# Film thickness of easiest crystal nucleation

An amorphous film between two oxide layers can crystallise through a nucleus that reaches from one oxide face to the other. Film thickness then acts in two opposite ways. A thicker film gives the nucleus more volume, and so a larger energy gain, to pay for its contact with the oxide. It also gives the nucleus a taller side wall, which costs energy. The thickness at which the nucleation barrier is least follows from the balance of these two effects. The film considered here is amorphous Ge$_2$Sb$_2$Te$_5$ between SiO$_2$ layers.

## Premises and sign conventions

1. The film has uniform thickness $h$ and lies between two flat, parallel SiO$_2$ faces. Temperature and pressure are fixed, so the relevant energy is the Gibbs energy. The uncrystallised film is its zero.
2. Crystal and amorphous phase have the same composition and density, and strain energy is left out. Crystallisation of a unit volume releases the Gibbs energy $g_v>0$, the driving force.
3. The nucleus is a right circular cylinder of radius $r$. Its axis is normal to the film and its height is $h$. Growth changes $r$ at fixed $h$.
4. The side wall between crystal and amorphous phase costs the energy $s>0$ per area.
5. Let $\gamma_{co}$ be the energy per area of the crystal/oxide interface and $\gamma_{ao}$ that of the amorphous/oxide interface. The two oxide faces are alike. The face penalty, counted per area of nucleus cross-section and for **both faces together**, is
$$G=2(\gamma_{co}-\gamma_{ao})>0 .$$
6. The quantities $s$, $G$ and $g_v$ do not depend on $r$ or $h$, and the rims where three phases meet carry no extra energy.

"Easiest" nucleation means the smallest energy barrier under these premises.

## Step 1: energy of a nucleus of radius $r$

Three terms change when the cylinder forms.

- Its volume $\pi r^2h$ crystallises, which contributes $-\pi r^2h\,g_v$.
- A side wall of area $2\pi rh$ appears, which contributes $+2\pi rh\,s$.
- On each of the two end faces, the area $\pi r^2$ changes from amorphous/oxide to crystal/oxide contact. Together they contribute $+\pi r^2G$.

The sum is

$$W(r,h)=2\pi rh\,s-\pi r^2\,(h g_v-G).$$

The bracket is the net gain per cross-sectional area. Write it as

$$D=h g_v-G .$$

The gain from the volume grows with $h$, whereas the penalty from the faces does not. This difference is the origin of a threshold thickness.

## Step 2: the threshold thickness

The derivative with respect to radius is

$$\frac{\partial W}{\partial r}=2\pi hs-2\pi rD .$$

If $D\le 0$, this derivative is positive for every $r\ge0$. Each increase in radius then raises the energy, and no cylinder reaches a size beyond which it grows downhill. A finite barrier therefore requires $D>0$, that is

$$h>h_c,\qquad h_c=\frac{G}{g_v}.$$

At $h=h_c$ the volume gain just pays for the two faces, and nothing is left to pay for the side wall.

## Step 3: critical radius and barrier

For $h>h_c$ the derivative vanishes at

$$r^*=\frac{hs}{D}=\frac{hs}{h g_v-G}.$$

To see what kind of point this is, substitute $hs=Dr^*$ into the energy and complete the square:

$$W=2\pi Dr^*r-\pi Dr^2=\pi Dr^{*2}-\pi D\,(r-r^*)^2 .$$

Since $D>0$, the last term lowers the energy on both sides of $r^*$. The energy thus has its maximum over $r$ at $r^*$. A smaller cylinder lowers its energy by shrinking, a larger one by growing. The height of the maximum is the barrier

$$W^*(h)=\pi Dr^{*2}=\frac{\pi h^2s^2}{h g_v-G}.$$

As $h$ approaches $h_c$ from above, the numerator tends to the positive value $\pi h_c^2s^2$ while the denominator tends to zero through positive values. The barrier therefore diverges at $h_c$. For large $h$ it also rises without limit, because $W^*/h$ tends to $\pi s^2/g_v$. A minimum must lie in between.

## Step 4: the thickness of the smallest barrier

The quotient rule gives

$$\frac{dW^*}{dh}=\pi s^2\,\frac{2h(h g_v-G)-h^2g_v}{(h g_v-G)^2}
=\pi s^2\,\frac{h\,(h g_v-2G)}{(h g_v-G)^2}.$$

For $h>h_c$ the sign is that of $h g_v-2G$. The barrier falls up to $h=2G/g_v$ and rises beyond it. Hence

$$\boxed{h_{\rm opt}=\frac{2G}{g_v}=2h_c}$$

is the thickness of easiest nucleation by spanning cylinders. Inserting it, with $D=2G-G=G$, gives

$$W^*_{\min}=\frac{\pi s^2}{G}\left(\frac{2G}{g_v}\right)^2=\frac{4\pi s^2G}{g_v^2},
\qquad r^*(h_{\rm opt})=\frac{2s}{g_v}.$$

At the optimum, the faces consume half of the volume gain $h g_v=2G$.

The formulas separate the roles of the three energies:

| Change | Effect on $h_{\rm opt}$ | Effect on $W^*_{\min}$ |
|---|---|---|
| $s$ doubled | none | four times as large |
| $G$ doubled | doubled | doubled |
| $g_v$ doubled | halved | one quarter |

The positive face penalty is essential. If $G\le0$, the factor $h g_v-2G$ is positive for every $h>0$, so the barrier rises steadily with thickness and has no minimum at a finite positive thickness.

## Step 5: shape of the minimum

Measure thickness in units of the threshold, $x=h/h_c$. With $G=h_cg_v$ the barrier becomes

$$W^*=\frac{\pi s^2h_c}{g_v}\,\frac{x^2}{x-1},$$

and division by $W^*_{\min}=4\pi s^2h_c/g_v$ gives

$$\frac{W^*}{W^*_{\min}}=\frac{x^2}{4(x-1)}=1+\frac{(x-2)^2}{4(x-1)} .$$

The second form follows from $x^2=4(x-1)+(x-2)^2$. Its last term is zero at $x=2$ and positive at every other $x>1$. This confirms the minimum without calculus.

**Thickness window.** Let the barrier be allowed to exceed its minimum by a fraction $\varepsilon$. The limits of the window satisfy $(x-2)^2=4\varepsilon(x-1)$, or

$$x^2-4(1+\varepsilon)x+4(1+\varepsilon)=0,$$

with the solutions

$$x_\pm=2(1+\varepsilon)\pm2\sqrt{\varepsilon(1+\varepsilon)} .$$

**Pairs of equal barrier.** The two solutions belong to the same barrier. The coefficients of the quadratic equation show that their sum equals their product, $x_++x_-=x_+x_-$. Division by $x_+x_-h_c$ turns this into

$$\frac1{h_+}+\frac1{h_-}=\frac1{h_c}.$$

The optimum $2h_c$ is therefore the harmonic mean of any two thicknesses with equal cylinder barriers. The partner of a thickness $h$ is $h\,h_c/(h-h_c)$.

## Step 6: comparison with a nucleus on one face

A thick film also has room for a nucleus that touches one oxide face and ends inside the film. Its barrier must be compared with $W^*_{\min}$ before the optimum can be called the easier route. For this comparison, let the crystal/amorphous energy be $s$ for every orientation, so that the nucleus is a spherical cap of radius $R$.

Let $\theta$ be the contact angle measured through the crystal. Balance of the interface tensions along the oxide face requires $\gamma_{ao}=\gamma_{co}+s\cos\theta$, hence

$$\cos\theta=-q,\qquad q=\frac{G}{2s},\qquad 0<q<1 .$$

The cap has height $R(1+q)$, volume $\tfrac{\pi}{3}R^3(1+q)^2(2-q)$, curved area $2\pi R^2(1+q)$ and base area $\pi R^2(1-q^2)$. One face costs $G/2=qs$ per area. The surface terms add up to

$$\pi R^2s\,(1+q)\left[2+q(1-q)\right]=\pi R^2s\,(1+q)^2(2-q),$$

because $2+q-q^2=(1+q)(2-q)$. The energy of the cap is then

$$W_{\rm cap}(R)=\pi(1+q)^2(2-q)\left(sR^2-\frac{g_vR^3}{3}\right).$$

The derivative of the last bracket is $R(2s-g_vR)$, which changes from positive to negative at $R^*=2s/g_v$. The cap barrier and the height of the critical cap are

$$W^*_{\rm cap}=\frac{4\pi s^3}{3g_v^2}(1+q)^2(2-q),\qquad H_{\rm cap}=\frac{2s(1+q)}{g_v}.$$

This barrier does not depend on $h$, and it applies when the critical cap fits, $h\ge H_{\rm cap}$. With $G=2qs$ the cylinder minimum is $W^*_{\min}=8\pi s^3q/g_v^2$. It lies below the cap barrier when

$$6q<(1+q)^2(2-q)=2+3q-q^3
\quad\Longleftrightarrow\quad q^3+3q-2<0 .$$

The left side of the last inequality increases with $q$ and has one real zero,

$$q_0=\sqrt[3]{\sqrt2+1}-\sqrt[3]{\sqrt2-1}=0.596.$$

The condition is therefore $G<2q_0s$, or $G<1.19\,s$. When it is met, a film of thickness $2h_c$ offers a lower barrier than a cap in any thicker film.

At the optimum thickness itself the critical cap does not fit, since

$$H_{\rm cap}-2h_c=\frac{2s(1+q)}{g_v}-\frac{4sq}{g_v}=\frac{2s(1-q)}{g_v}>0 .$$

## From barrier to nucleation rate

Let the number of nuclei formed per film area and time be $J=J_0\exp(-W^*/k_BT)$. If $J_0$ does not depend on thickness, the rate is greatest where $W^*$ is least, at $2h_c$.

If instead $J_0$ is proportional to $h$, then

$$\frac{d\ln J}{dh}=\frac1h-\frac{1}{k_BT}\frac{dW^*}{dh}.$$

This is positive for $h_c<h\le2h_c$, where $dW^*/dh\le0$. The greatest rate per area then lies above $2h_c$, while the rate per volume, $J/h$, still peaks at $2h_c$. The basis of the rate must therefore be stated when an optimum thickness is quoted.

## Numerical illustration: Ge$_2$Sb$_2$Te$_5$ between SiO$_2$ layers

Consider a model of an amorphous Ge$_2$Sb$_2$Te$_5$ film annealed at 450 K between SiO$_2$ layers. The energies are assumed parameters:

- driving force $g_v=80$ J/cm³ (assumed),
- side energy $s=0.06$ J/m² (assumed),
- face penalty for both faces together $G=0.05$ J/m² (assumed).

The results below belong to this model.

**Threshold and optimum.** The threshold is $h_c=G/g_v=0.625$ nm, and the thickness of easiest nucleation is

$$h_{\rm opt}=2h_c=1.25\ \text{nm}.$$

With an assumed constant growth of 0.05 nm per cycle from the first cycle on, this thickness takes 25 deposition cycles.

**Barrier.** The smallest barrier is $W^*_{\min}=4\pi s^2G/g_v^2=2.21$ eV, which is $56.9\,k_BT$. The formulas of Step 3 give the following values:

| $h$ (nm) | $r^*$ (nm) | $W^*$ (eV) | $W^*/k_BT$ |
|---|---|---|---|
| 0.80 | 3.43 | 3.23 | 83.2 |
| 1.00 | 2 | 2.35 | 60.7 |
| 1.25 | 1.50 | 2.21 | 56.9 |
| 1.67 | 1.20 | 2.35 | 60.7 |
| 2.00 | 1.09 | 2.57 | 66.2 |

The second and fourth rows are a pair of equal barrier, with the fourth thickness calculated from $h\,h_c/(h-h_c)$.

**Effect on the rate.** For a prefactor $J_0$ independent of thickness, the rate per area at $h_{\rm opt}$ exceeds that at 1.00 nm by the factor

$$\exp\!\left(\frac{W^*(h)-W^*_{\min}}{k_BT}\right)=44.4 .$$

**Window.** For $\varepsilon=0.1$, the barrier stays within the allowed excess between 0.960 nm and 1.79 nm.

**Check against the cap.** Here $q=G/(2s)=0.417$, which is below $q_0$. The cap barrier is 2.80 eV, higher than the cylinder minimum, and the critical cap needs a film of at least 2.12 nm. Setting $1+\varepsilon=W^*_{\rm cap}/W^*_{\min}$ in the expression for $x_+$ gives the thickness at which both barriers are equal, 2.32 nm. The critical cap fits at that thickness. Above it the cap has the lower barrier of the two shapes, and that barrier no longer changes with thickness. The lowest barrier of both shapes over all thicknesses thus belongs to the spanning cylinder at $h_{\rm opt}=1.25$ nm.

Film thickness $h$ is varied in the plot of the cylinder barrier $W^*$, while $g_v=80$ J/cm³, $s=0.06$ J/m² and $G=0.05$ J/m² are held fixed. The barrier falls steeply from the thin side to its minimum at $h_{\rm opt}$ and rises more gently beyond it. The horizontal line is the cap barrier, which applies only from $H_{\rm cap}$ on; the cylinder curve crosses it at 2.32 nm.

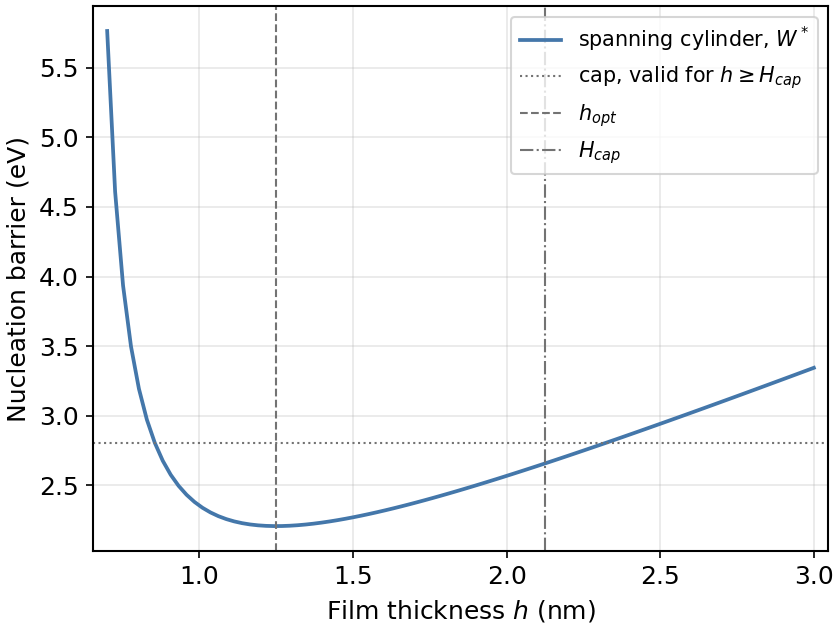

